## Is the first correction to the optically thin forcing of a C₂F₆ layer just the next term of an exponential?

**Question.** I am converting a C₂F₆ release into a radiative forcing, using the band near 1250 cm⁻¹. The gas is treated as a thin isothermal layer at temperature $T_a$ above a black surface at $T_s$, with no other absorber. The instantaneous reduction of outgoing flux is then

$$\Delta F_{\rm thin}=2N\int\sigma(\nu)\,\pi\,[B_\nu(T_s)-B_\nu(T_a)]\,d\nu ,$$

with $N$ the vertical column density, $\sigma$ the cross section and $B_\nu$ the Planck radiance per unit wavenumber. The formula is linear in $N$, so it must overshoot at some column. My guess for the repair is to replace $2N\sigma$ by $1-e^{-2N\sigma}$, which makes the first relative correction equal to $N\sigma$. Is that right, and how large is the correction for this band?

---

**Answer.** The guess has the right sign but the wrong leading behaviour. With $\tau=N\sigma$, the first relative correction at one wavenumber is

$$\frac{\tau}{2}\left(\frac32-\gamma-\ln\tau\right),$$

where $\gamma$ is Euler's constant. The logarithm comes from slanted rays. For the model band below, at a column of 10¹⁴ cm⁻², the correction is 0.286 %, which is 4.04 times what your replacement gives.

### Where thinness enters

Take a flat, horizontally uniform layer that absorbs and emits but does not scatter, with local thermodynamic equilibrium at $T_a$. Let $\mu$ be the cosine of the angle between a ray and the vertical. The ray crosses an optical depth $\tau/\mu$, so the radiance leaving the top is

$$I_\nu(\mu)=B_\nu(T_s)\,e^{-\tau/\mu}+B_\nu(T_a)\left(1-e^{-\tau/\mu}\right).$$

The upward flux is $2\pi\int_0^1\mu I_\nu\,d\mu$. Without the gas it is $\pi B_\nu(T_s)$. Subtracting gives the reduction per unit wavenumber,

$$\Delta F_\nu=\pi\,\Delta B_\nu\,A(\tau),\qquad A(\tau)=2\int_0^1\mu\left(1-e^{-\tau/\mu}\right)d\mu ,$$

with $\Delta B_\nu=B_\nu(T_s)-B_\nu(T_a)$. Thinness has not been used so far.

It enters when $1-e^{-\tau/\mu}$ is replaced by $\tau/\mu$. The factor $\mu$ then cancels, the integral becomes $2\int_0^1\tau\,d\mu=2\tau$, and your formula follows. The 2 is the result of averaging over directions.

The replacement requires $\tau/\mu\ll1$, and however small $\tau$ is, rays with $\mu<\tau$ violate it. The leading term survives because these rays carry little flux. Their contribution to $A$ is at most $2\int_0^\tau\mu\,d\mu=\tau^2$, while the linear formula assigns them $2\int_0^\tau\tau\,d\mu=2\tau^2$. Both are of second order. The grazing rays therefore leave $2\tau$ intact but matter for the first correction.

### Why the next Taylor term fails

The next term of $1-e^{-\tau/\mu}$ is $-\tau^2/(2\mu^2)$. Inserted into $A$, it gives

$$-\tau^2\int_0^1\frac{d\mu}{\mu},$$

which diverges. The expansion is legitimate for $\mu\gg\tau$, so the divergence must be cut off near $\mu\sim\tau$. That leaves a term $-\tau^2\ln(1/\tau)$, to which each factor of ten in $\mu$ between $\tau$ and 1 contributes equally. A single effective slant path, as in $1-e^{-2\tau}$, has no such range of directions and hence no logarithm.

### The correction, derived

To get the constant beside the logarithm, differentiate $A$ twice:

$$A'(\tau)=2\int_0^1e^{-\tau/\mu}\,d\mu,\qquad A''(\tau)=-2\int_0^1e^{-\tau/\mu}\,\frac{d\mu}{\mu}=-2\int_\tau^\infty\frac{e^{-u}}{u}\,du ,$$

where the last step uses $u=\tau/\mu$. Euler's constant has the representation

$$\gamma=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du .$$

Splitting the integral in $A''$ at $u=1$ and using this representation gives

$$\int_\tau^\infty\frac{e^{-u}}{u}\,du=-\ln\tau-\gamma+r(\tau),\qquad r(\tau)=\int_0^\tau\frac{1-e^{-u}}{u}\,du .$$

Since $0\le1-e^{-u}\le u$, the remainder obeys $0\le r(\tau)\le\tau$. Thus

$$A''(\tau)=2\ln\tau+2\gamma-2r(\tau).$$

Now integrate twice from zero, with $A(0)=0$ and $A'(0)=2$. The double integral of $2\ln\tau$ is $\tau^2\ln\tau-\tfrac32\tau^2$, so

$$A(\tau)=2\tau-\tau^2\left(\frac32-\gamma-\ln\tau\right)-R(\tau),\qquad 0\le R(\tau)\le\frac{\tau^3}{3}.$$

Dividing the second term by $2\tau$ gives the relative correction stated at the top. Your replacement expands as $2\tau-2\tau^2+\dots$, whose relative correction is $\tau$. The ratio of the two corrections is $\tfrac12(\tfrac32-\gamma-\ln\tau)$, which grows without bound as $\tau\to0$. Both corrections vanish in that limit, but yours vanishes faster.

Compared with the full relative reduction $1-A(\tau)/(2\tau)$ at one wavenumber, the first correction merges with it toward small $\tau$, while your replacement, plotted without expansion, falls ever further below it in proportion. Toward $\tau=1$ the first correction also becomes too small, because the remainder $R$ is no longer negligible.

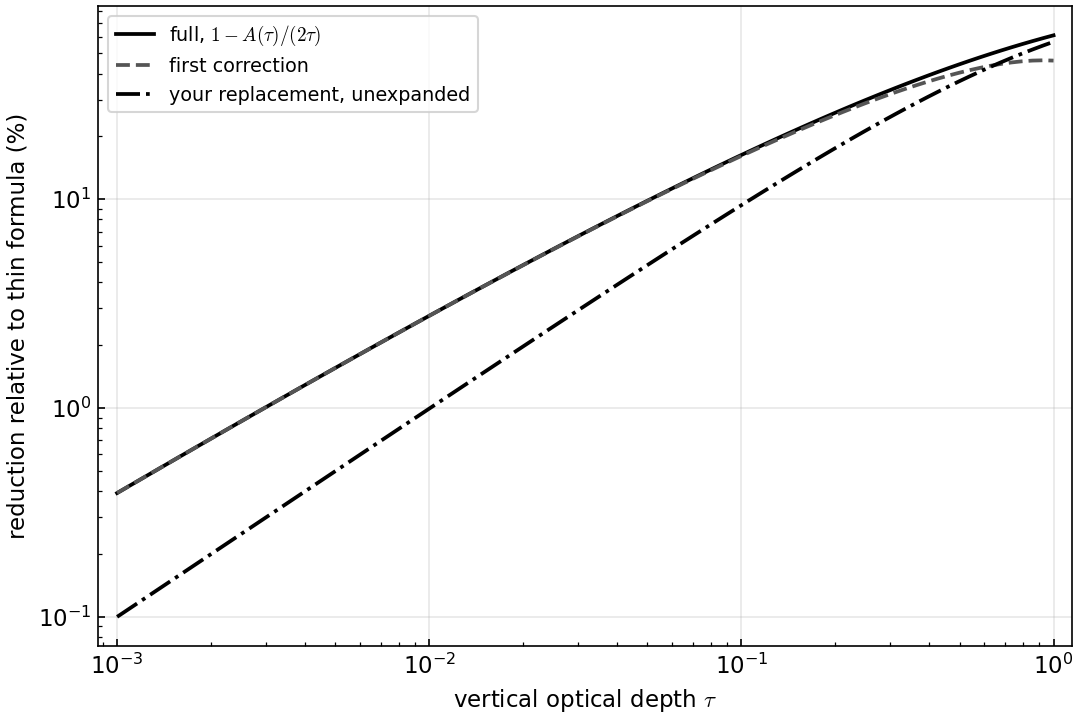

Integrated over the band, the forcing with its first correction is

$$\Delta F\simeq2N\int\sigma\,\pi\Delta B_\nu\,d\nu-N^2\int\sigma^2\left[\frac32-\gamma-\ln(N\sigma)\right]\pi\Delta B_\nu\,d\nu .$$

The second integral contains $\sigma^2$, so the integrated band strength $\int\sigma\,d\nu$ is not enough to evaluate it. The shape of the band is needed as well.

### A model band near 1250 cm⁻¹

Take a Gaussian model,

$$\sigma(\nu)=\sigma_0e^{-x^2},\qquad x=\frac{\nu-\nu_0}{w},$$

centred at $\nu_0=$ 1250 cm⁻¹, with an assumed peak $\sigma_0=$ 10⁻¹⁷ cm² and an assumed width parameter $w=$ 10 cm⁻¹. The numbers that follow belong to this model, not to a measured C₂F₆ spectrum.

Let $\tau_0=N\sigma_0$ be the peak vertical optical depth, and first hold $\Delta B_\nu$ at its value at the band centre. Because $-\ln\tau=-\ln\tau_0+x^2$, the integrals needed are

$$\int_{-\infty}^{\infty}e^{-x^2}dx=\sqrt\pi,\qquad \int_{-\infty}^{\infty}e^{-2x^2}dx=\sqrt{\frac{\pi}{2}},\qquad \int_{-\infty}^{\infty}x^2e^{-2x^2}dx=\frac14\sqrt{\frac{\pi}{2}} .$$

The relative reduction of the thin forcing is therefore, to first correction,

$$\delta=\frac{\tau_0}{2\sqrt2}\left(\frac74-\gamma-\ln\tau_0\right).$$

The bound on $R$ adds at most $\tau_0^2/(6\sqrt3)$ to this. The temperatures have cancelled: absorption of surface radiation and emission by the layer carry the same factor $A$, so both are corrected by the same fraction.

For the absolute size, use the convention

$$B_\nu(T)=\frac{2hc^2\nu^3}{e^{hc\nu/(k_BT)}-1}$$

and assumed temperatures $T_s=$ 288 K and $T_a=$ 220 K. With an assumed column $N=$ 10¹⁴ cm⁻², the peak optical depth is 0.00100 and

$$\Delta F_{\rm thin}=2\sqrt\pi\,N\sigma_0w\,\pi\Delta B_{\nu_0}$$

equals 0.00431 W/m². The first correction lowers this by 1.23 × 10⁻⁵ W/m², or 0.286 %. Your replacement would give $\tau_0/\sqrt2$, which is 0.0707 %.

The table adds two larger assumed columns. Its last column integrates $A(\tau)$ numerically, without expanding it, and keeps the variation of the Planck functions across the band.

| $N$ (cm⁻²) | $\tau_0$ | First correction $\delta$ (%) | Full reduction relative to thin formula (%) |
|---|---|---|---|
| 10¹⁴ | 0.00100 | 0.286 | 0.286 |
| 10¹⁵ | 0.0100 | 2.04 | 2.04 |
| 10¹⁶ | 0.100 | 12.3 | 12.4 |

Setting $\delta$ equal to a tolerance of 1 % and solving for $\tau_0$ gives 0.00427, or a column of 4.27 × 10¹⁴ cm⁻². Below that column, the first correction in this model stays within the tolerance.

### Do not smooth the cross section first

Thinness is a condition at each wavenumber, not on a band average. Suppose that within every narrow interval the absorption is concentrated in a fraction $f$ of the wavenumbers, where the cross section is $\sigma/f$, and vanishes elsewhere. The mean is still $\sigma$, so the thin forcing does not change. The mean of $A$, however, becomes $f\,A(\tau/f)$, and the relative correction is that of a layer with optical depth $\tau/f$:

$$\delta_f=\frac{\tau_0}{2\sqrt2\,f}\left(\frac74-\gamma-\ln\frac{\tau_0}{f}\right).$$

For an assumed $f=$ 0.1 and the column of 10¹⁴ cm⁻², this raises the correction from 0.286 % to 2.04 %.

The direction of this effect does not depend on the particular pattern. Since $A''<0$, Jensen's inequality says that the mean of $A(\tau)$ over an interval cannot exceed $A$ of the mean $\tau$, provided $\Delta B_\nu$ is constant over that interval. A smoothed cross section therefore gives a lower bound on the relative reduction.

For your accounting, evaluate the second integral of the corrected forcing with the resolved $\sigma(\nu)$, and compare it with the first. If their ratio is below your tolerance and $N\sigma\ll1$ throughout the band, the linear formula can stay.